# Quasi-ballistic current at arbitrary drain bias

The current of a short transistor can be found by counting two electron streams at one point, the top of the source barrier. For nondegenerate electrons and a backscattering coefficient $r$ shared by the streams from both contacts, the count gives

$$\frac{I}{W}=Q\,v_T\,\frac{B\left(1-e^{-qV_D/k_BT}\right)}{1+B\,e^{-qV_D/k_BT}},\qquad B=\frac{1-r}{1+r}.$$

At each stop marked **Predict**, cover the lines below it and write down your own next step before reading on.

## 1. Conventions and premises

The transistor is an n-channel device of width $W$. The coordinate $x$ runs from source to drain, and $x=0$ is the top of the barrier, where the band edge has its highest value $E_0$. The elementary charge is $q>0$. A drain voltage $V_D\ge 0$ sets the contact Fermi levels to

$$\mu_D=\mu_S-qV_D,\qquad u\equiv\frac{qV_D}{k_BT}.$$

$I$ is the magnitude of the drain current, and $Q$ is the magnitude of the mobile charge per area at $x=0$. All fluxes are counted per unit width and unit time.

The premises are:

1. The state is steady, electrons are neither generated nor lost in the channel, and tunnelling through the barrier is left out.
2. The channel has $g_v$ equivalent valleys with the same isotropic parabolic mass $m$ at every $x$. Boltzmann statistics hold at energies above $E_0$.
3. At $x=0$ the electrons moving towards the drain come from the source, with a half-Maxwellian distribution at temperature $T$ and Fermi level $\mu_S$. Electrons crossing $x=0$ towards the source are absorbed there.
4. The electrons moving towards the source at $x=0$ also have a half-Maxwellian velocity distribution at $T$, with a density of their own.
5. The drain injects a half-Maxwellian at $T$ and $\mu_D$. Those of its electrons whose longitudinal energy lies below $E_0$ do not reach $x=0$.
6. Of the source stream entering at $x=0$, and of the drain stream able to clear the barrier, the same fraction $r$ returns to its own contact. The fraction $1-r$ crosses to the other contact. The value of $r$ may depend on $V_D$.
7. $Q$ is known at the bias considered.

## 2. The velocity of a one-way stream

Let $n_+$ be the density of electrons at $x=0$ moving towards the drain, and $a$ their flux. Their mean velocity along $x$ is $v_T=a/n_+$.

**Predict.** Which two integrals give $v_T$, and why does the Fermi level drop out?

The Boltzmann factor splits into a factor for $v_x$, a factor for $v_y$ and a prefactor containing $\mu_S$. The last two are common to $a$ and $n_+$, so they cancel:

$$v_T=\frac{\int_0^\infty v\,e^{-mv^2/2k_BT}\,dv}{\int_0^\infty e^{-mv^2/2k_BT}\,dv}
=\frac{k_BT/m}{\tfrac12\sqrt{2\pi k_BT/m}}=\sqrt{\frac{2k_BT}{\pi m}}.$$

By premise 4 the opposite stream has the same speed. With density $n_-$ and flux $b$,

$$a=n_+v_T,\qquad b=n_-v_T.$$

The density itself will be needed to check premise 2. Counting two spins and $g_v$ valleys over the half-plane $k_x>0$ gives

$$n_+=\frac{2g_v}{(2\pi)^2}\,e^{(\mu_S-E_0)/k_BT}\,\frac{\pi mk_BT}{\hbar^2}
=\frac{N_2}{2}\,e^{(\mu_S-E_0)/k_BT},\qquad N_2=\frac{g_vmk_BT}{\pi\hbar^2}.$$

## 3. How much flux does the drain offer?

Let $d$ be the flux injected by the drain with longitudinal energy above $E_0$.

**Predict.** The band edge at the drain may lie far below $E_0$. Does its position enter $d$?

Let $E_d\le E_0$ be the band edge at the drain. The longitudinal energy there is $E_x=E_d+\hbar^2k_x^2/2m$. For the magnitudes of velocity and wavevector,

$$v_x\,dk_x=\frac{\hbar k_x}{m}\,dk_x=\frac{dE_x}{\hbar}.$$

The flux integral therefore contains no density-of-states factor in $E_x$:

$$d=C\int_{E_0}^{\infty}e^{(\mu_D-E_x)/k_BT}\,dE_x=C\,k_BT\,e^{(\mu_D-E_0)/k_BT},$$

$$C=\frac{2g_v}{(2\pi)^2\hbar}\int_{-\infty}^{\infty}e^{-\hbar^2k_y^2/2mk_BT}\,dk_y .$$

The edge $E_d$ has disappeared. The source flux $a$ is the same integral with $\mu_S$ in place of $\mu_D$, so

$$d=a\,e^{-(\mu_S-\mu_D)/k_BT}=a\,e^{-u}.$$

At $V_D=0$ the two offered fluxes are equal. With equal crossing fractions they then carry no net current, as equilibrium requires.

## 4. Balance at the top of the barrier

**Predict.** Two groups of electrons move towards the source at $x=0$. Name them and write $b$ in terms of $a$, $r$ and $u$.

The first group is the backscattered part of the source stream, $ra$. The second is the transmitted part of the drain stream, $(1-r)d$. Their sum is

$$b=ra+(1-r)a\,e^{-u}.$$

The net flux towards the drain follows by subtraction:

$$a-b=a\left[1-r-(1-r)e^{-u}\right]=(1-r)\,a\left(1-e^{-u}\right).$$

The same balance can be made at the drain end. The drain electrons injected with longitudinal energy below $E_0$ do not reach $x=0$, so by premise 1 they return to the drain at the rate at which they enter and cancel in the net flux. Of the other electrons, $(1-r)a+rd$ leaves the channel at the drain and $d$ enters it. The difference is $(1-r)(a-d)$, which equals the result above because $d=ae^{-u}$. The current is thus continuous, in agreement with premise 1, and

$$\frac IW=q(1-r)\,a\left(1-e^{-u}\right).$$

## 5. Replacing the injected flux by the charge

The last equation still contains $a$, while premise 7 supplies $Q$.

**Predict.** Do the two streams add or subtract in the charge? Use your answer to eliminate $a$.

Charge density does not depend on the direction of motion, so the streams add:

$$Q=q(n_++n_-)=\frac{q(a+b)}{v_T}
=\frac{qa}{v_T}\left[1+r+(1-r)e^{-u}\right].$$

Solving for the injected flux gives

$$qa=\frac{Q\,v_T}{1+r+(1-r)e^{-u}}.$$

Insert this into the current:

$$\frac IW=Q\,v_T\,\frac{(1-r)\left(1-e^{-u}\right)}{1+r+(1-r)e^{-u}}.$$

Dividing numerator and denominator by $1+r$ produces the stated result,

$$\boxed{\frac IW=Q\,v_T\,\frac{B\left(1-e^{-u}\right)}{1+B\,e^{-u}},\qquad B=\frac{1-r}{1+r}}$$

The numerator carries the difference of the streams and the denominator their sum. At fixed $Q$, a weaker drain stream must be replaced by a stronger source stream. For fixed $r$, the expression for $qa$ shows that $a$ grows by the factor $2/(1+r)$ between $u=0$ and $u\to\infty$.

## 6. Reading the result

In this section $Q$ and $r$ are held fixed while $V_D$ varies.

**Predict.** What slope does the current have at $V_D=0$, and what value does it approach at large $V_D$?

For small $u$, $1-e^{-u}\to u$ and the denominator tends to $1+B=2/(1+r)$. Hence

$$\left.\frac{d(I/W)}{dV_D}\right|_{0}=Q\,v_T\,\frac{B}{1+B}\,\frac{q}{k_BT}=Q\,v_T\,(1-r)\,\frac{q}{2k_BT}.$$

For $u\to\infty$ the exponentials vanish:

$$\left(\frac IW\right)_{\rm sat}=Q\,v_T\,B.$$

Between these limits put $y=e^{-u}$. Then

$$\frac{d}{dy}\,\frac{1-y}{1+By}=-\frac{1+B}{(1+By)^2}<0,$$

and since $y$ falls as $V_D$ rises, the current rises steadily towards saturation. The bias at which it reaches a fraction $s<1$ of the saturation value follows from $1-y=s(1+By)$:

$$V_s=\frac{k_BT}{q}\ln\frac{1+sB}{1-s}.$$

Without backscattering, $r=0$ and $B=1$, so the current becomes $Qv_T\tanh(u/2)$. The ratio of the actual current to this ballistic one, at equal $Q$ and $V_D$, is

$$\rho=\frac{B\,(1+y)}{1+By},\qquad \frac{d\rho}{dy}=\frac{B(1-B)}{(1+By)^2}.$$

**Predict.** Does a fixed $r$ cost a larger share of the ballistic current at low or at high drain bias?

For $0<r<1$ the derivative is positive, so $\rho$ falls as $V_D$ rises. It starts at $2B/(1+B)=1-r$ and ends at $B=(1-r)/(1+r)$. The larger share is lost at high bias. There the ballistic device has no stream returning to the source, whereas the scattering device keeps the part $ra$. That part adds to the charge and subtracts from the current.

How does backscattering change the rise of the current with drain bias? The plot shows $I/W$ in units of $Qv_T$ against $u=qV_D/k_BT$ for four values of $r$, with $Q$ and $r$ held fixed along each curve. A larger $r$ lowers both the initial slope, $(1-r)/2$ in these units, and the plateau $B$ at which the curve levels off.

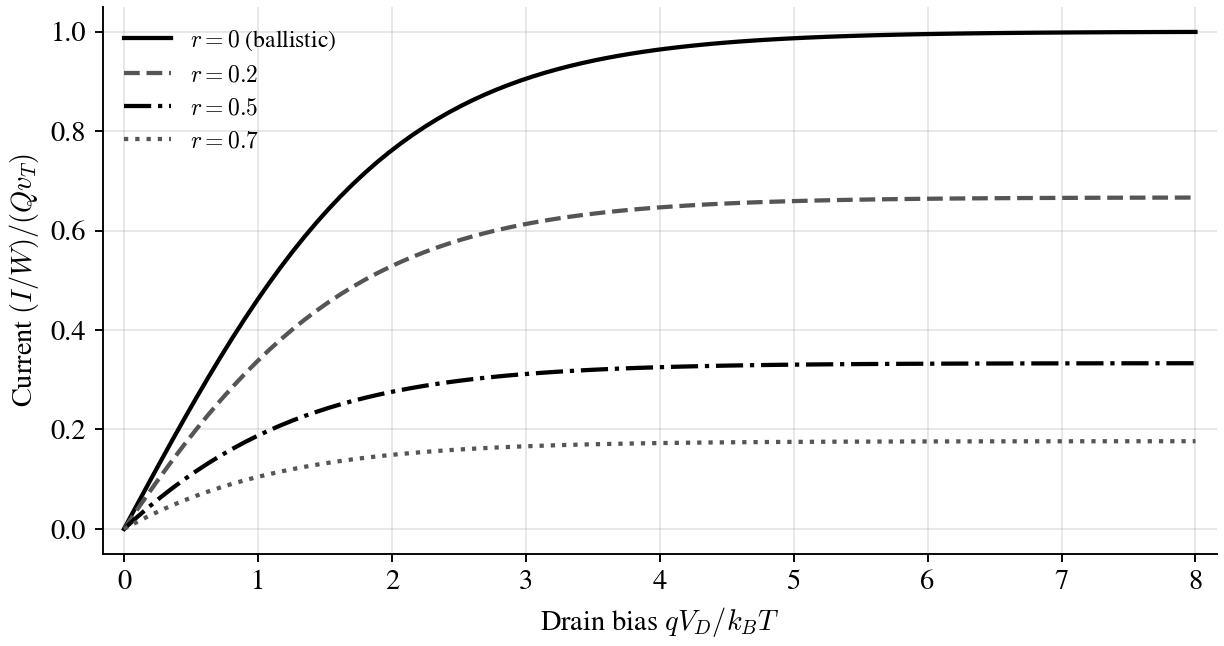

## 7. Backscattering in saturation

To express $B$ through lengths, add a model for $r$ at $u\to\infty$. Electrons backscatter within a layer $0<x<\ell$. Those that pass $x=\ell$ are carried to the drain and do not return. In the layer, each stream has the probability $dx/\lambda$ of reversing direction within a path $dx$ along the channel. This defines the backscattering mean free path $\lambda$. The drain stream is absent, since $d=ae^{-u}\to0$.

**Predict.** Let $p(x)$ be the flux towards the drain and $s_-(x)$ the flux towards the source. Write their two rate equations, minding the sign for the stream that travels towards smaller $x$.

The forward stream loses $p\,dx/\lambda$ and gains $s_-\,dx/\lambda$. The backward stream exchanges the same amounts, but its path runs towards smaller $x$:

$$\frac{dp}{dx}=-\frac{p-s_-}{\lambda},\qquad \frac{ds_-}{dx}=-\frac{p-s_-}{\lambda}.$$

Subtraction shows that $p-s_-=J$ is constant. Both fluxes therefore fall linearly with slope $-J/\lambda$. The boundary condition $s_-(\ell)=0$ gives

$$s_-(x)=J\,\frac{\ell-x}{\lambda},\qquad p(x)=J\left(1+\frac{\ell-x}{\lambda}\right).$$

The backscattering coefficient is the ratio of the two at the barrier top:

$$r=\frac{s_-(0)}{p(0)}=\frac{\ell}{\ell+\lambda}.$$

With $1-r=\lambda/(\ell+\lambda)$ and $1+r=(\lambda+2\ell)/(\ell+\lambda)$,

$$B=\frac{\lambda}{\lambda+2\ell}\qquad\text{(saturation)}.$$

## 8. Illustration: a model MoS₂ transistor with $r=0.7$

Take a model of a MoS₂ field-effect transistor at 300 K, with $r=0.7$ held at every drain bias. The channel is described by an assumed mass of 0.5 free-electron masses, an assumed number of 2 equivalent valleys and an assumed electron density of 5 × 10¹¹ cm⁻² at the barrier top, kept constant by the gate. The currents below are those of this model.

**First check the statistics.** The ratio of the Boltzmann factor to the Fermi–Dirac occupation at energy $E$ is $1+e^{(\mu_S-E)/k_BT}$. The relative excess is thus largest at $E=E_0$. From Sections 2 and 5, with $n=Q/q$,

$$e^{(\mu_S-E_0)/k_BT}=\frac{2n_+}{N_2}\le\frac{2n}{(1+r)N_2}.$$

The bound evaluates to 0.0545, which is below 1/10. At energies above $E_0$ the Boltzmann factor therefore exceeds the Fermi–Dirac occupation by less than this fraction.

**Next find the ingredients.** The charge is $Q=0.0801$ µC/cm², the thermal velocity is $v_T=7.61 \times 10^{4}$ m/s, and

$$B=\frac{1-r}{1+r}=0.176.$$

**Predict.** From $r=0.7$ alone, what share of the ballistic current should remain near $V_D=0$, and what share in saturation?

The shares are $1-r=0.300$ and $B=0.176$. The full formula connects them:

| $V_D$ (V) | $I/W$ (A/m) | share of saturation current | share of ballistic current |
|---|---|---|---|
| 0.01 | 3.08 | 0.286 | 0.265 |
| 0.05 | 8.97 | 0.834 | 0.197 |
| 0.1 | 10.5 | 0.976 | 0.179 |
| 0.5 | 10.8 | 1.00 | 0.176 |

One A/m equals one µA/µm. The saturation current is 10.8 A/m, and the current reaches the fraction $s=0.9$ of it at $V_s=63.3$ mV.

In the layer model of Section 7, the saturation value of $r$ corresponds to $\ell/\lambda=r/(1-r)=2.33$. Inserting this ratio into $B=1/(1+2\ell/\lambda)$ returns $B=0.176$, so the model transistor carries a saturation current of 10.8 A/m, against 61.0 A/m for the ballistic device with the same charge.